# Residual raised density after reverse-mask etchback

I want the area fraction and the volume of raised oxide that polishing must still remove after the middle of every mesa has been etched down. The array is periodic and the mesas are square, so the problem reduces to one cell.

## Premises and conventions

**Geometry before the etch.** Square capacitor plates of side $L$ and thickness $h$ sit on a flat floor in a square array of pitch $p$. An oxide film of thickness $T$ covers plates and floor alike. Its top surface therefore has two levels:

- the down level, at height $T$ above the floor, between the plates;
- the up level, at height $T+h$ above the floor, over the plates.

The step height equals the plate thickness $h$. I measure the height $z$ from the down level, so that the up level is $z=h$. "Raised film" means oxide at $z>0$.

I take the walls of the raised film as vertical and let them stand a distance $s$ outside the plate edges. The raised film over one plate is then a square mesa of side

$$a = L+2s .$$

It is this $a$, the side of the oxide mesa, that enters the densities below. I require $a<p$, so that neighbouring mesas are separate.

**The mask.** The resist covers the down areas and a collar of width $b$ along the inside of each mesa edge. What stays open is a centred square of side

$$w = a-2b = L-2(b-s).$$

The second form is the layout rule: when $b>s$, the opening is drawn by moving each plate edge inward by $b-s$. An opening exists if $a>2b$, which I assume unless I say otherwise.

**The etch.** It removes a uniform depth $d$ inside the opening, with vertical walls, and nothing under the resist. I keep $0\le d\le h$ at first and set $d=h$ for an etch to the down level. The down level lies $T-h$ above the top of the plate, so with $T>h$ the plate stays covered.

**Density.** The raised density $\rho$ is the area at $z>0$ in one cell, divided by the cell area $p^2$. Before the etch there is one full mesa per cell, so

$$\rho_0=\frac{a^2}{p^2}.$$

## Area of the collar

After an etch with $d=h$, the opening is at $z=0$ and no longer counts as raised. The collar is what remains of the mesa:

$$A_c=a^2-(a-2b)^2 .$$

Expanding the square gives

$$A_c=a^2-\left(a^2-4ab+4b^2\right)=4ab-4b^2=4b(a-b).$$

I check this by a route that avoids the difference of squares. The points at distance $q$ inside the mesa edge form a square outline of side $a-2q$ and perimeter $4(a-2q)$. A shell between $q$ and $q+dq$ has area $4(a-2q)\,dq$ to first order in $dq$. Summing the shells across the collar,

$$A_c=\int_0^b 4(a-2q)\,dq=4ab-4b^2=4b(a-b).$$

The term $-4b^2$ belongs to the corners. Four strips of length $a$ and width $b$, one along each side, have total area $4ab$, but each of the four corner squares of area $b^2$ lies in two strips. Subtracting the double count once per corner gives the same $A_c$.

## Residual density

Dividing by the cell area, I get

$$\boxed{\;\rho_c=\frac{4b(a-b)}{p^2}\qquad (a>2b)\;}$$

The ratio to the original density does not contain the pitch. With $\beta=b/a$,

$$f\equiv\frac{\rho_c}{\rho_0}=\frac{4b(a-b)}{a^2}=4\beta(1-\beta).$$

The fraction of the raised area that the etch takes away is

$$1-f=1-4\beta+4\beta^2=(1-2\beta)^2=\frac{w^2}{a^2},$$

which is the area of the opening divided by that of the mesa, as it must be.

Two consequences follow.

1. Since $df/d\beta=4(1-2\beta)>0$ for $\beta<1/2$, a narrower collar on a given mesa leaves less raised area.
2. At $\beta=1/2$ the opening closes and $f=1$. For $a\le 2b$ there is no opening, the mesa is untouched, and the density stays at $a^2/p^2$. The two branches join continuously at $a=2b$, where both give $4b^2/p^2$.

## Volume of raised film

I now let $d$ be anything from 0 to $h$ and add up horizontal slices. Below $z=h-d$ the slice through a mesa is the full square. Above it, the slice is the collar. Hence

$$V(d)=\int_0^{h-d}a^2\,dz+\int_{h-d}^{h}4b(a-b)\,dz
=a^2(h-d)+4b(a-b)\,d .$$

Using $a^2-4b(a-b)=(a-2b)^2$, this is

$$V(d)=a^2h-(a-2b)^2d ,$$

the original volume less the volume etched out. For an etch to the down level, $d=h$ and

$$V_c=4b(a-b)\,h,\qquad V_0=a^2h,\qquad \boxed{\;\frac{V_c}{V_0}=\frac{4b(a-b)}{a^2}=f\;}$$

So the raised volume is *multiplied by* $f$; the part removed is $1-f$. Volume and density share this factor because the collar keeps the full height $h$ of the original mesa. For $d<h$ they part company: the whole mesa still lies above the down level, so the density defined at $z>0$ is still $\rho_0$, while the volume has already dropped to $V(d)$.

## What a misplaced mask does

Let the opening be displaced by $u$ along one side of the mesa and by $v$ along the other.

**Displacements within the collar.** If $|u|\le b$ and $|v|\le b$, the opening still lies inside the mesa. The collar widths become $b+u$ and $b-u$ on one pair of sides, and $b+v$ and $b-v$ on the other. The area removed is still $(a-2b)^2$, so $\rho_c$ and $V_c$ do not change. The result therefore needs no centred mask, as long as the displacement along each axis stays within $b$.

**Displacement beyond the collar.** Now take $b<u\le a-b$ with $|v|\le b$. One edge of the opening overhangs the mesa by $u-b$. I also require $u-b<p-a$, so that it does not reach the next mesa. The part of the opening that still lies on the mesa has sides $(a-2b)-(u-b)$ and $a-2b$. For $d=h$ the raised area left is

$$A=a^2-\left[(a-2b)-(u-b)\right](a-2b)=4b(a-b)+(u-b)(a-2b).$$

The overhanging part etches a groove into the down area, of width $u-b$, length $a-2b$ and depth $h$. Its volume $(u-b)(a-2b)h$ equals the extra raised volume that is left on the mesa, because the etch removes $(a-2b)^2h$ in either position. To flatten the surface by removal alone, I would have to take the down level itself lower by $h$, to the bottom of the groove.

This sets the lower bound on the collar. If the displacement along each axis is at most $M$, then $b\ge M$ ensures that no groove forms.

## Choosing the collar for a target density

The formula can be turned round. Suppose I want a residual density $\rho_t$ with $0<\rho_t<\rho_0$. Then

$$4b(a-b)=\rho_t p^2\quad\Longrightarrow\quad b^2-ab+\tfrac14\rho_t p^2=0 ,$$

with the roots $b=\tfrac12\left(a\pm\sqrt{a^2-\rho_t p^2}\right)$. The condition $b<a/2$ selects the lower sign:

$$b=\frac{a-\sqrt{a^2-\rho_t p^2}}{2}.$$

The square root is real because $\rho_t<\rho_0$ means $\rho_t p^2<a^2$.

For a chip with several blocks, block $i$ having mesa side $a_i$ and pitch $p_i$, I can apply this formula block by block and give the interiors of all blocks the same density $\rho_t$. Two conditions limit the target:

- Every block must be dense enough to begin with: $\rho_t<a_i^2/p_i^2$.
- Every collar must satisfy $b_i\ge M$. Since $\rho_c$ increases with $b$ up to $a_i/2$, this means $\rho_t\ge 4M(a_i-M)/p_i^2$ for each block, given $a_i>2M$.

Suppose instead that one collar width $b$ is used for all blocks, and that they have equal $\rho_0$ and $a_i>2b$. The residual density of block $i$ is then $\rho_0\,4\beta_i(1-\beta_i)$ with $\beta_i=b/a_i$. A larger mesa has a smaller $\beta_i$, and hence a lower residual density.

## Consequence for the polishing time

I add three premises for the polish:

- Preston's law holds: the local removal rate is $k\,P\,v_r$, with constant coefficient $k$, local pressure $P$ and relative speed $v_r$.
- The pad touches the highest surfaces alone, with uniform pressure on them, until they reach the next level down.
- The walls stay vertical, so the contact area is constant between levels.

Let $P_0$ be the applied load per unit cell area. All cells are alike, so each carries its own load $P_0p^2$. If the contact area is $\rho p^2$, force balance gives $P\rho p^2=P_0p^2$, or $P=P_0/\rho$. With the blanket rate $K=kP_0v_r$, the contact surface recedes at

$$-\frac{dz}{dt}=\frac{K}{\rho}.$$

For a general etch depth $d$ there are two stages. The collar comes down from $h$ to $h-d$ at density $\rho_c$, with $\rho_c=4b(a-b)/p^2$ now standing for the contact density. Then the full mesa comes down from $h-d$ to 0 at density $\rho_0$. The total time is

$$t(d)=\frac{\rho_c\,d+\rho_0\,(h-d)}{K}=\frac{V(d)}{Kp^2}.$$

The time is the raised volume per cell divided by the volume removed per unit time, $Kp^2$. The latter does not depend on $\rho$, because the rate $K/\rho$ acts on the area $\rho p^2$. For $d=h$,

$$t_c=\frac{\rho_c h}{K},\qquad t_0=\frac{\rho_0 h}{K},\qquad \frac{t_c}{t_0}=f .$$

Under these premises the time to remove the step falls to the same fraction $f$ as the raised volume.

## Numerical illustration: oxide over capacitor plates

I take a model array with these data:

- plate side $L$ = 20 µm, pitch $p$ = 30 µm, collar $b$ = 2 µm;
- plate thickness, and so step height, $h$ = 0.6 µm, under oxide of thickness $T$ = 1.2 µm;
- an assumed wall offset $s$ = 0.5 µm;
- an assumed largest mask displacement $M$ = 0.4 µm along each axis;
- an assumed blanket removal rate $K$ = 3 nm/s.

The mesa side is $a=L+2s$ = 21 µm. The opening has side $w=a-2b$ = 17 µm, so I draw it by moving each plate edge inward by $b-s$ = 1.50 µm.

The premises hold: $a<p$, $a>2b$, $T>h$ and $M<b$. The etch to the down level leaves 0.600 µm of oxide on the plate, and no permitted displacement cuts a groove.

The ratio is $\beta=b/a$ = 0.0952, which gives $f=4\beta(1-\beta)$ = 0.345. The quantities per cell are:

| Quantity | Before etchback | After etchback |
|---|---:|---:|
| Raised area (µm²) | 441 | 152 |
| Raised density | 0.490 | 0.169 |
| Raised volume (µm³) | 265 | 91.2 |
| Contact pressure $P/P_0$ | 2.04 | 5.92 |
| Time to remove the step (s) | 98 | 33.8 |

The etch takes away 65.5 % of the raised volume and leaves 34.5 % for polishing. Density, volume and polishing time in this model all fall to that same remaining fraction.

The plot below shows this fraction against the collar width for plate sides of 10, 20 and 30 µm, with $s$ = 0.5 µm, $d=h$ and any pitch $p>a$. At the collar of 2 µm, marked by the vertical line, the larger plates keep a smaller fraction of their raised film. Each curve flattens as it reaches 1 at $b=a/2$, where the opening closes and the etchback no longer helps.

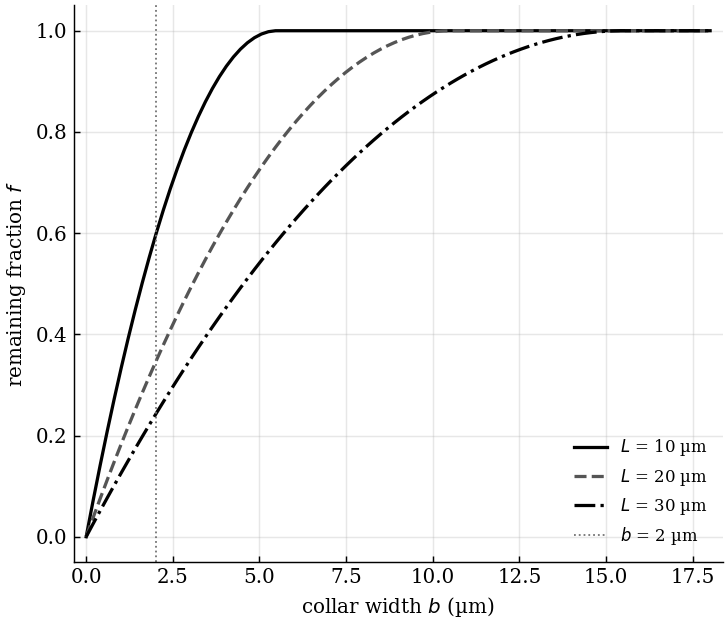

